Student: Why should a liquid put more countercharge next to an electrode than the electrode carries? I want to see that come out of equations, together with the capacitance.

Lecturer: Then we state the premises of the Bazant–Storey–Kornyshev model one at a time. The first fixes the system. An ideal conductor fills x < 0 and carries a uniform charge σ per unit area. A liquid of monovalent cations and anions fills x > 0 and is in equilibrium at temperature T. All quantities depend on x alone, a prime means d/dx, and the units are SI. Far from the wall each species has the number density n₀, and the mean potential ψ vanishes together with its derivatives. The field is E = −ψ′ and the charge density is ρ = e(n₊ − n₋), with e the elementary charge. There is no ion-free gap and no specific adsorption, and the potential of the electrode relative to the bulk liquid is ψ₀ = ψ(0).

Student: Nothing in that list says that the ions are correlated.

Lecturer: The second premise does. It represents short-range electrostatic correlations by a gradient term in the electric displacement:

D = εε₀(E − ℓ²E″) = εε₀(ℓ²ψ‴ − ψ′).   (1)

Here ε is a constant relative permittivity, ε₀ is the vacuum permittivity and ℓ > 0 is the correlation length. The sign of the new term is part of the premise: a field varying as cos(qx) meets the permittivity εε₀(1 + q²ℓ²). Gauss's law, D′ = ρ, now reads

εε₀(ℓ² d²/dx² − 1)ψ″ = ρ.   (2)

Since D vanishes inside the conductor, Gauss's law across the surface gives D(0) = σ, and integration into the liquid gives

D(x) = σ + ∫₀ˣ ρ(y) dy.   (3)

So D(x) is the net charge per unit area on the electrode side of the plane x, and its vanishing at infinity expresses overall neutrality. We speak of overscreening when D(x)/σ is negative somewhere, for the ions up to that plane then outweigh the electrode.

Student: You still need ρ in terms of ψ, and I object to treating a dense liquid as an ideal gas of point charges.

Lecturer: The third premise gives the ions a size. They mix at random on a lattice of N sites per unit volume, each site empty or holding one ion. Up to a constant, the electrochemical potentials of this lattice gas are

μ± = k_BT ln[n±/(N − n₊ − n₋)] ± eψ,

where k_B is Boltzmann's constant. In equilibrium they equal their bulk values. With the reduced potential u = eψ/(k_BT), this means

n±/(N − n₊ − n₋) = n₀ exp(∓u)/(N − 2n₀).

Let γ = 2n₀/N be the bulk filling, with 0 < γ < 1. Adding the two equations and solving for the density of empty sites gives

N − n₊ − n₋ = (N − 2n₀)/(1 − γ + γ cosh u).

Hence n± = n₀ exp(∓u)/(1 − γ + γ cosh u), and

ρ = −2en₀ sinh u/(1 − γ + γ cosh u) = −2en₀u[1 + (1/6 − γ/2)u² + …].   (4)

The fourth premise is linear response: |u| ≪ 1 throughout the liquid, and we keep the first order in u. Then

ρ = −εε₀κ²ψ,   κ² = 2n₀e²/(εε₀k_BT),   (5)

which defines the Debye length 1/κ.

Student: The filling γ has dropped out, so my objection changed nothing.

Lecturer: At this order it changes nothing, because the denominator in (4) is even in u and equals 1 at u = 0. Any overscreening we find therefore comes from the gradient term and not from crowding. Putting (5) into (2) gives

ℓ²ψ⁗ − ψ″ + κ²ψ = 0.   (6)

A trial solution exp(−kx) requires ℓ²k⁴ − k² + κ² = 0. This is a quadratic equation for k², and with δ = κℓ its roots are

k² = [1 ± √(1 − 4δ²)]/(2ℓ²).   (7)

Student: That makes two decay lengths. Without the gradient term, (6) has the single decay constant κ. How do you get back to it?

Lecturer: For small δ the square root is 1 − 2δ² + …. The lower sign then gives k² → δ²/ℓ² = κ², the Debye mode. The upper sign gives k² → 1/ℓ², a mode whose range shrinks to zero with ℓ. For δ < 1/2 both values of k² are real and positive. At δ = 1/2 they merge at 1/(2ℓ²). For δ > 1/2 they are complex conjugates, so k has an imaginary part and the solutions oscillate as they decay.

Student: Then you owe me three separate calculations of the capacitance.

Lecturer: One will do if we factorize the quartic. We have

(k² − sk + p)(k² + sk + p) = k⁴ − (s² − 2p)k² + p².

This equals k⁴ − k²/ℓ² + κ²/ℓ² when p² = κ²/ℓ² and s² − 2p = 1/ℓ². We choose the positive solutions,

p = δ/ℓ²,   s = √(1 + 2δ)/ℓ.   (8)

The roots k₁ and k₂ of the first factor have the positive sum s and the positive product p. Whether they are real or complex conjugates, their real parts are positive, so they describe decay. The roots of the second factor are −k₁ and −k₂; they describe growth, which the condition at infinity excludes. The admissible solutions of (6) are thus the solutions of the second-order equation

ψ″ + sψ′ + pψ = 0,   (9)

and this includes the double root at δ = 1/2. Differentiate (9) once and use it again to remove ψ″:

ψ‴ = (s² − p)ψ′ + spψ = [(1 + δ)ψ′ + δsψ]/ℓ².   (10)

The last step uses s² − p = (1 + δ)/ℓ². Inserting (10) in (1) gives the displacement in a form that holds at every x:

D = εε₀δ(ψ′ + sψ).   (11)

Student: Equation (9) leaves two constants, and ψ₀ fixes one. The relation D(0) = σ cannot fix the other, because σ is what we are trying to find. You are a condition short.

Lecturer: Yes, and that condition is the fifth premise. We require the gradient term to contribute nothing to the displacement at the wall, so that σ = εε₀E(0). By (1) this means

ψ‴(0) = 0.

Equation (10) at x = 0 then fixes the initial slope:

ψ′(0) = −δsψ₀/(1 + δ).   (12)

Therefore σ = −εε₀ψ′(0) = εε₀δsψ₀/(1 + δ), and (8) gives δs = κ√(1 + 2δ). The zero-charge capacitance per unit area, C, is the derivative dσ/dψ₀ at σ = 0. The terms dropped from (4) begin at third order and do not affect that derivative, so

C = εε₀κ √(1 + 2δ)/(1 + δ).   (13)

Student: You took the charge from the slope at the wall. Does the liquid really hold the opposite amount?

Lecturer: Integrate (9) from zero to infinity. This gives −ψ′(0) − sψ₀ + p∫ψ dx = 0, and with (12) the integral of ψ is sψ₀/[p(1 + δ)]. By (5) the charge of the liquid is −εε₀κ² times that integral. Since κ² = δp, it equals −εε₀δsψ₀/(1 + δ), which is −σ.

Student: I still have not seen overscreening. A sum of two real exponentials can change sign too, so why should δ = 1/2 be the threshold?

Lecturer: Take δ < 1/2 and order the real roots so that k₁ < k₂. The solution with ψ(0) = ψ₀ and ψ‴(0) = 0 is

ψ = ψ₀[k₂³ exp(−k₁x) − k₁³ exp(−k₂x)]/(k₂³ − k₁³).

The first term in the bracket starts larger and decays more slowly than the second, so ψ keeps the sign of ψ₀. At δ = 1/2, equations (9) and (12) give ψ = ψ₀(1 + sx/6) exp(−sx/2), which also keeps its sign. Because D′ = ρ and D vanishes at infinity, D(x) is εε₀κ² times the integral of ψ from x to infinity. It has the sign of σ everywhere, and there is no overscreening for δ ≤ 1/2.

For δ > 1/2 the roots are a ± ib. Their sum is 2a = s and their product is a² + b² = p, so

a = √(2δ + 1)/(2ℓ),   b = √(2δ − 1)/(2ℓ).   (14)

The real solution of (9) that starts at ψ₀ can be written with a phase θ between 0 and π:

ψ = ψ₀ exp(−ax) sin(θ − bx)/sin θ.   (15)

Its initial slope is −ψ₀(a + b cot θ). Equating this to (12), with s = 2a, gives

cot θ = (a/b)(δ − 1)/(δ + 1).   (16)

The charge density is proportional to −ψ, so it changes sign at x₁ = θ/b and again after every further distance π/b. The liquid is divided into layers of alternating charge, with counterions in excess in the first.

Student: Alternating layers are not yet a number. By how much does the first layer overshoot?

Lecturer: At x₁ the potential vanishes, so (11) and (15) give

D(x₁) = εε₀δψ′(x₁) = −εε₀δψ₀(b/sin θ) exp(−ax₁).

To simplify the prefactor, use 1/sin²θ = 1 + cot²θ with (14) and (16):

b²/sin²θ = [(2δ − 1)(δ + 1)² + (2δ + 1)(δ − 1)²]/[4ℓ²(δ + 1)²] = δ³/[ℓ²(δ + 1)²].

Dividing D(x₁) by σ = εε₀δψ₀√(1 + 2δ)/[ℓ(1 + δ)] leaves D(x₁) = −fσ, with

f = √[δ³/(1 + 2δ)] exp(−aθ/b).   (17)

This is positive, which proves overscreening for every δ > 1/2. By (3), the first layer holds the charge Q₁ = D(x₁) − σ per unit area. A shift of x by π/b multiplies both ψ and D by −r, where r = exp(−πa/b). The charge of each later layer is the difference of D between its two faces, so

Q₁ = −(1 + f)σ,   Q₂ = (1 + r)fσ,   Q₃ = −r(1 + r)fσ,   (18)

and each further layer brings another factor −r. The geometric series from Q₂ onward sums to fσ and cancels the excess of the first layer.

Student: The square root in (17) is not zero at δ = 1/2. Does the excess jump at the threshold?

Lecturer: No. As δ falls to 1/2, b tends to zero while a stays finite. Then cot θ tends to −∞ and θ tends to π, so the exponential in (17) takes f continuously to zero.

Student: With that much countercharge near the wall, I would expect a capacitance above the Debye value C_D = εε₀κ.

Lecturer: Equation (13) says otherwise. Since (1 + δ)² exceeds 1 + 2δ by δ², we have C < C_D for every δ > 0. The ratio C/C_D tends to 1 as δ → 0, passes smoothly through δ = 1/2, and behaves as √(2/δ) as δ → ∞.

Student: Then is the reduction caused by overscreening, or by your fifth premise?

Lecturer: We can test that by replacing the premise with ψ″(0) = 0. Equation (9) then gives ψ′(0) = −pψ₀/s, and (11) gives

σ/ψ₀ = εε₀δ(s² − p)/s = C_D(1 + δ)/√(1 + 2δ),

which lies above C_D. The decay constants (7) are unchanged. By (11), D obeys (9) just as ψ does, so it still changes sign for δ > 1/2. Overscreening therefore does not decide on which side of C_D the capacitance lies. The decay constants and the oscillation threshold follow from the first four premises: the planar system, the displacement law, the lattice gas and linear response. The capacitance (13) and the layer charges (18) need ψ‴(0) = 0 as well.

Student: Keep all five, then, and give me numbers for an ionic liquid such as EMIM-TFSI on gold.

Lecturer: We treat a model of that kind of interface. The electrode is an ideal conductor, so no material constant of gold enters. For the liquid we assume ε = 10, n₀ = 2 nm⁻³ for each species and ℓ = 0.6 nm. The results belong to this model and are not properties of EMIM-TFSI. Take T = 300 K and ψ₀ = 2 mV.

At the wall u = 0.0774. The coefficient 1/6 − γ/2 in (4) is smaller than 1/3 in magnitude for any filling, so the cubic term there is less than u²/3 = 0.20 % of the linear one.

Equation (5) gives a Debye length of 0.0598 nm, so δ = 10.04, above the threshold of 1/2. By (14), the envelope of the profile decays over 1/a = 0.261 nm and the period is 2π/b = 1.73 nm. Equation (16) gives θ = 0.860 rad, so the first layer ends at x₁ = 0.236 nm.

The Debye capacitance is 1.48 F/m². Equation (13) multiplies it by 0.416, giving C = 0.616 F/m² and an electrode charge σ = 0.00123 C/m². Finally, f = 2.81 and r = 0.0368. By (18), the first layer carries 3.81 times the electrode's charge with the opposite sign, the second 2.91 times with the same sign, and the third 0.107 times with the opposite sign again.

The plot below shows D(x)/σ from (11) and (15) for ℓ = 0.6 nm and for the shorter correlation lengths 0.3 nm and 0.1 nm, with the Debye length held at 0.0598 nm. In the Debye limit the net charge decays without changing sign, whereas the other three curves fall below zero, where the ions outweigh the electrode, and dip further the larger ℓ is. For our model liquid the minimum lies at x₁, the end of the first layer, and its depth is f = 2.81.

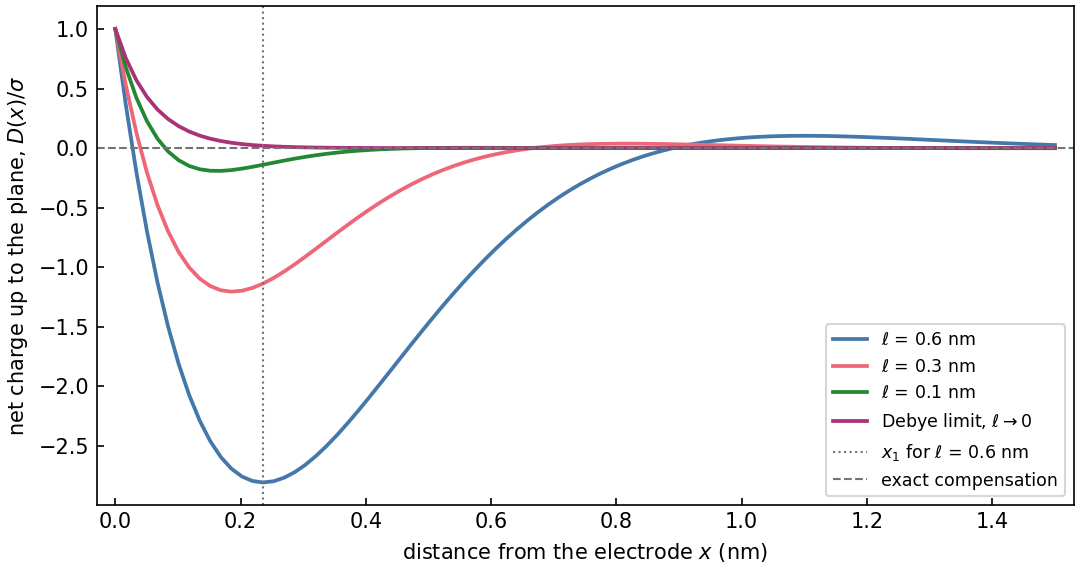

